# Output noise from one transposed solve

**Student:** My transimpedance amplifier has four noise sources. At 10 GHz I would inject each one, solve for the node voltages and add the output powers. How can one solve replace that?

**Lecturer:** You want one output voltage, while each of your solves delivers every node voltage. Let me fix the statement first.

The circuit is linearised about a constant bias. With the ground node left out, the node voltages $v(t)$ obey

$$C\,\dot v+G\,v=b(t),\qquad A(\omega)=G+j\omega C,\qquad \omega=2\pi f .$$

$G$ and $C$ are real and constant, and phasors vary as $e^{j\omega t}$. Noise current $I_k$ enters node $i_k$ and leaves node $j_k$, so

$$b=\sum_k d_k I_k,\qquad d_k=e_{i_k}-e_{j_k},$$

where $e_i$ is a unit vector and $e_{\rm ground}=0$. The output is $v_o=c^Tv$ with a real vector $c$. All spectral densities are one-sided, per hertz, at $\omega>0$. For stationary, zero-mean, mutually uncorrelated $I_k$ of density $S_k$, the claim is

$$\boxed{A^Tz=c,\qquad S_o=\sum_k |z_{i_k}-z_{j_k}|^2\,S_k,\qquad z_{\rm ground}=0.}$$

**Student:** I want to see that on my amplifier, not on letters.

**Lecturer:** Then we need its matrices. Node 1 joins the photodiode, the transistor gate and one end of the feedback resistor. Node 2 is the output: the drain, the load resistor and the other end of the feedback resistor. With $g_F=1/R_F$, $g_L=1/R_L$ and transconductance $g_m$, Kirchhoff's current law gives

$$G=\begin{pmatrix} g_F&-g_F\\ g_m-g_F& g_L+g_F\end{pmatrix},\qquad C=\begin{pmatrix}C_1&0\\0&C_2\end{pmatrix},\qquad c=\begin{pmatrix}0\\1\end{pmatrix}.$$

## First derivation: spectral amplitudes

**Student:** Noise has no ordinary Fourier transform. Where do your phasors come from?

**Lecturer:** From a finite window. For any signal $x$ define

$$X_T(\omega)=\int_0^T x(t)\,e^{-j\omega t}dt,\qquad S_x(\omega)=\lim_{T\to\infty}\frac{2}{T}\big\langle |X_T|^2\big\rangle .$$

The factor 2 makes the density one-sided. Uncorrelated sources satisfy

$$\lim_{T\to\infty}\frac2T\big\langle I_{k,T}\,I_{l,T}^*\big\rangle=S_k\,\delta_{kl}.$$

Transform the circuit equation over the window. Integrating $\dot v$ by parts leaves the end values:

$$A\,V_T=B_T-\beta_T,\qquad \beta_T=C\,\big[v(T)e^{-j\omega T}-v(0)\big].$$

Now multiply from the left by $z^T$. The definition $A^Tz=c$ is the same as $z^TA=c^T$, so

$$c^TV_T=z^TB_T-z^T\beta_T=\sum_k(z_{i_k}-z_{j_k})\,I_{k,T}-z^T\beta_T .$$

**Student:** You cannot just drop the last term.

**Lecturer:** I bound it. If $Cv$ has a bounded mean square, then $\langle|z^T\beta_T|^2\rangle$ stays bounded as $T$ grows. The mean square of the sum grows at most in proportion to $T$. By the Cauchy–Schwarz inequality the cross term grows at most as $\sqrt T$. After division by $T$, both terms that contain $\beta_T$ vanish in the limit. What remains is

$$S_o=\sum_{k,l}(z_{i_k}-z_{j_k})(z_{i_l}-z_{j_l})^*\,S_k\,\delta_{kl}=\sum_k|z_{i_k}-z_{j_k}|^2S_k .$$

That is the claim. The vector $z$ depends on the circuit, the frequency and the chosen output, but on none of the sources.

**Student:** The feedback resistor pushes noise into node 1 and pulls it out of node 2. Should I not add $|z_1|^2$ and $|z_2|^2$?

**Lecturer:** No. It is one current at two places, so the amplitudes subtract before squaring:

$$|z_1-z_2|^2=|z_1|^2+|z_2|^2-2\,\mathrm{Re}(z_1z_2^*).$$

The sum over squares belongs to different sources, whose cross-densities are zero.

**Student:** For complex vectors I was taught to use the conjugate transpose. Did you forget the conjugate?

**Lecturer:** Suppose you solve $A^\dagger y=c$. Conjugate both sides: since $c$ is real, $A^Ty^*=c$, hence $y=z^*$. The magnitudes $|y_i-y_j|$ equal $|z_i-z_j|$, so the density is the same. The plain transpose also gives the right phase of each transfer function.

## Second derivation: a memory function in time

**Student:** One argument with a conveniently defined $z$ does not convince me. Derive it without putting $A^Tz=c$ in at the start.

**Lecturer:** Then stay in the time domain and ask how strongly a current injected a time $s$ ago still acts on the present output. Let a vector $\lambda(s)$ obey

$$C^T\frac{d\lambda}{ds}=-G^T\lambda\quad(s>0),\qquad C^T\lambda(0)=c .$$

I take $C$ invertible, so the starting value exists. I also take every root $p$ of $\det(G+pC)=0$ to have a negative real part, so $\lambda$ decays exponentially.

Follow the scalar $\lambda(s)^TC\,v(t-s)$ as $s$ increases:

$$\begin{aligned}
\frac{d}{ds}\Big[\lambda^TC\,v(t-s)\Big]
&=-\lambda^TG\,v(t-s)-\lambda^TC\,\dot v(t-s)\\
&=-\lambda^TG\,v(t-s)-\lambda^T\big[b(t-s)-G\,v(t-s)\big]\\
&=-\lambda(s)^T\,b(t-s).
\end{aligned}$$

Integrate from $s=0$ to infinity. The upper end vanishes because $\lambda$ decays and $v$ has a bounded mean square. The lower end is $\lambda(0)^TCv(t)=c^Tv(t)$. Therefore

$$v_o(t)=\int_0^\infty\lambda(s)^Tb(t-s)\,ds=\sum_k\int_0^\infty g_k(s)\,I_k(t-s)\,ds,\qquad g_k=\lambda_{i_k}-\lambda_{j_k}.$$

**Student:** So $\lambda$ carries the impulse responses from all injection points to one output. Where is the noise density?

**Lecturer:** In the correlation function. Let $R_k(\tau)=\langle I_k(t+\tau)I_k(t)\rangle$. Different sources have zero cross-correlation, so

$$R_o(\tau)=\sum_k\int_0^\infty\!\!\int_0^\infty g_k(s)\,g_k(s')\,R_k(\tau-s+s')\,ds\,ds' .$$

By the Wiener–Khinchin theorem the one-sided density is $S(\omega)=2\int_{-\infty}^{\infty}R(\tau)e^{-j\omega\tau}d\tau$. Substitute $u=\tau-s+s'$, which turns the exponential into $e^{-j\omega u}e^{-j\omega s}e^{+j\omega s'}$. The triple integral factors:

$$S_o(\omega)=\sum_k\hat g_k(\omega)\,\hat g_k(\omega)^*\,S_k(\omega),\qquad \hat g_k(\omega)=\int_0^\infty g_k(s)\,e^{-j\omega s}ds .$$

**Student:** That has integrals in it, and no linear solve.

**Lecturer:** The solve comes out of them. Write $\hat\lambda(\omega)=\int_0^\infty\lambda e^{-j\omega s}ds$ and transform the equation for $\lambda$. Integration by parts gives

$$-C^T\lambda(0)+j\omega C^T\hat\lambda=-G^T\hat\lambda .$$

Insert $C^T\lambda(0)=c$:

$$(G+j\omega C)^T\hat\lambda=c .$$

So $\hat\lambda=z$ and $\hat g_k=z_{i_k}-z_{j_k}$. This is the boxed result again, and here the transposed system has been derived.

## The amplifier by hand

**Student:** Two rows, then. Let me do the transposed solve:

$$(g_F+j\omega C_1)z_1+(g_m-g_F)z_2=0,\qquad -g_Fz_1+(g_L+g_F+j\omega C_2)z_2=1 .$$

**Lecturer:** With the determinant

$$D=(g_F+j\omega C_1)(g_L+g_F+j\omega C_2)+g_F(g_m-g_F)$$

the solution is

$$z_1=-\frac{g_m-g_F}{D},\qquad z_2=\frac{g_F+j\omega C_1}{D},\qquad z_1-z_2=-\frac{g_m+j\omega C_1}{D}.$$

These are the gains for the photodiode, for anything between output and ground, and for the feedback resistor. As $\omega\to0$ and $g_m\to\infty$, $z_1\to-R_F$: the photocurrent is converted by the feedback resistor.

**Student:** Now the numbers. What is silicon about them?

**Lecturer:** The junction capacitance. The static dielectric constant of silicon is 11.7 at 300 K (compiled value, Ioffe Institute). I treat the depletion layer as a parallel-plate capacitor with an assumed area of 300 µm² and an assumed thickness of 1 µm:

$$C_d=\varepsilon_r\varepsilon_0\,\frac{\text{area}}{\text{thickness}} .$$

This gives 31.1 fF. An assumed gate capacitance of 40 fF lies in parallel, so $C_1$ is 71.1 fF. The other assumed parameters are $C_2$ = 40 fF, $g_m$ = 40 mA/V, $R_F$ = 500 Ω and $R_L$ = 250 Ω. All noise figures below are therefore those of the model.

The temperature is 300 K and the photocurrent $I_{ph}$ is 0.1 mA. The source densities are:

- Photodiode: $2qI_{ph}$, for independent carrier arrivals treated as instantaneous pulses.
- Resistors: $4k_BT/R$, the classical Nyquist density, which requires $hf\ll k_BT$. Here $hf/(k_BT)$ is 0.00160.
- Transistor channel: $4k_BT\gamma g_m$, with an assumed noise factor $\gamma$ = 1.

The four sources are taken as uncorrelated. One vector $z$ fills the whole gain column:

| Source | Between | $S_k$ (A²/Hz) | Gain (Ω) | Output share (V²/Hz) |
|---|---|---|---|---|
| Photodiode | 1, ground | 3.20 × 10⁻²³ | 457 | 6.70 × 10⁻¹⁸ |
| Feedback resistor | 1, 2 | 3.31 × 10⁻²³ | 484 | 7.77 × 10⁻¹⁸ |
| Channel | 2, ground | 6.63 × 10⁻²² | 58.9 | 2.30 × 10⁻¹⁸ |
| Load resistor | 2, ground | 6.63 × 10⁻²³ | 58.9 | 2.30 × 10⁻¹⁹ |

The sum is $S_o$ = 1.70 × 10⁻¹⁷ V²/Hz. In closed form,

$$S_o=\frac{2qI_{ph}(g_m-g_F)^2+4k_BTg_F\,(g_m^2+\omega^2C_1^2)+4k_BT(\gamma g_m+g_L)(g_F^2+\omega^2C_1^2)}{|D|^2}.$$

At 10 GHz, with these parameters, the feedback resistor gives the largest share, although the channel has the larger current density.

The output noise density $S_o$ and its four shares are plotted against frequency, with the photocurrent held at 0.1 mA, the temperature at 300 K and the circuit parameters at the values above. The feedback resistor gives the largest share up to 20.0 GHz, where the channel overtakes it.

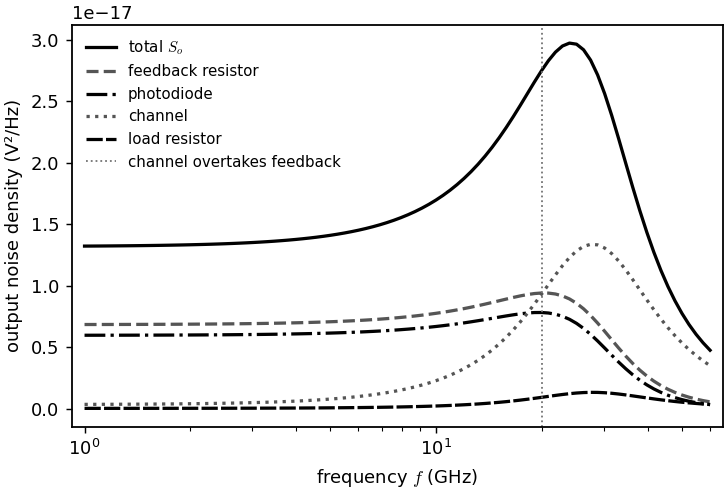

**Student:** And had I added the squares for the feedback resistor?

**Lecturer:** You would have lost the cross term

$$-2\,\mathrm{Re}(z_1z_2^*)=\frac{2g_F(g_m-g_F)}{|D|^2},$$

which is positive because $g_m>g_F$. Your share for that resistor would have been too small.

**Student:** Resistors and capacitors give symmetric matrices. Could I skip the transpose?

**Lecturer:** If the whole matrix is symmetric, yes. Here $g_m$ stands in row 2, column 1, with no partner across the diagonal. Solving $Ay=c$ instead gives

$$y_1=\frac{g_F}{D},\qquad y_2=\frac{g_F+j\omega C_1}{D}.$$

The photodiode gain then comes out too small by the factor $g_mR_F-1$, which is 19. The total would be reported as 2.64 × 10⁻¹⁸ V²/Hz. The vector $y$ answers another question: what all nodes do when current is injected at the output.

**Student:** Last objection on cost. I factor $A$ once and reuse the factors for every source. What do I save?

**Lecturer:** The repeated substitutions. If $A=LU$, then $A^T=U^TL^T$, so the same factors serve the transposed system. With $K$ different injection vectors you perform $K$ pairs of triangular solves per frequency. I perform one pair, then one subtraction per source. Your circuit has three different injection vectors, since the channel and the load share theirs. A second output needs a second $z$.

## A check that joins the routes

**Student:** Can the time-domain route produce a number by itself?

**Lecturer:** The total noise voltage. For your circuit

$$\det(G+pC)=C_1C_2\,p^2+\big[g_FC_2+(g_L+g_F)C_1\big]p+g_F(g_L+g_m).$$

All coefficients are positive, so both roots have negative real parts. Set

$$a=\frac{g_FC_2+(g_L+g_F)C_1}{2C_1C_2},\qquad b=\sqrt{\frac{g_F(g_L+g_m)}{C_1C_2}-a^2}.$$

For these parameters $b$ is real, and the memory functions are

$$\lambda_1=-\frac{g_m-g_F}{C_1C_2\,b}\,e^{-as}\sin bs,\qquad
\lambda_2=e^{-as}\Big[\frac{\cos bs}{C_2}+\frac{g_F-aC_1}{C_1C_2\,b}\sin bs\Big].$$

At $s=0$ they are $0$ and $1/C_2$, as $C^T\lambda(0)=c$ demands. A white source of one-sided density $S_k$ has $R_k(\tau)=\tfrac12S_k\,\delta(\tau)$. Setting $\tau=0$ in $R_o$ gives

$$\langle v_o^2\rangle=\sum_k\frac{S_k}{2}\int_0^\infty g_k(s)^2\,ds=\int_0^\infty S_o\,df .$$

The time integral yields an rms voltage of 1.11 mV. The frequency integral over the closed form of $S_o$ yields 1.11 mV.

## What each route assumes

**Student:** If they agree, why keep both?

**Lecturer:** Because they rest on different premises. Both need a linearised circuit with constant real $G$ and $C$, a real output vector $c$, and stationary, zero-mean, uncorrelated sources.

**The spectral route** assumes further that

- $A(\omega)$ is invertible at the frequency considered;
- the windowed densities have limits, and $Cv$ has a bounded mean square.

It never inverts $C$. Nodes without capacitance are therefore allowed, and so are added rows for branch currents, provided these premises hold.

**The time-domain route** assumes further that

- $C$ is invertible, so that $\lambda(0)$ exists;
- every natural mode decays, and $v$ has a bounded mean square;
- each $R_k$ is absolutely integrable or a delta function.

For a delta function the circuit equation is read in its time-integrated form. Integration by parts against the smooth, deterministic $\lambda$ then gives the same expression for $v_o$. Decaying modes also make $A(\omega)$ invertible at every real frequency, since $j\omega$ cannot be a root of $\det(G+pC)$.

**Student:** And if two of my sources are correlated?

**Lecturer:** Then $S_k\delta_{kl}$ becomes a cross-density $S_{kl}$, and the double sum of the first derivation stays:

$$S_o=\sum_{k,l}(z_{i_k}-z_{j_k})\,S_{kl}\,(z_{i_l}-z_{j_l})^* .$$

The vector $z$ is unchanged, so one transposed solve per frequency still suffices for that output.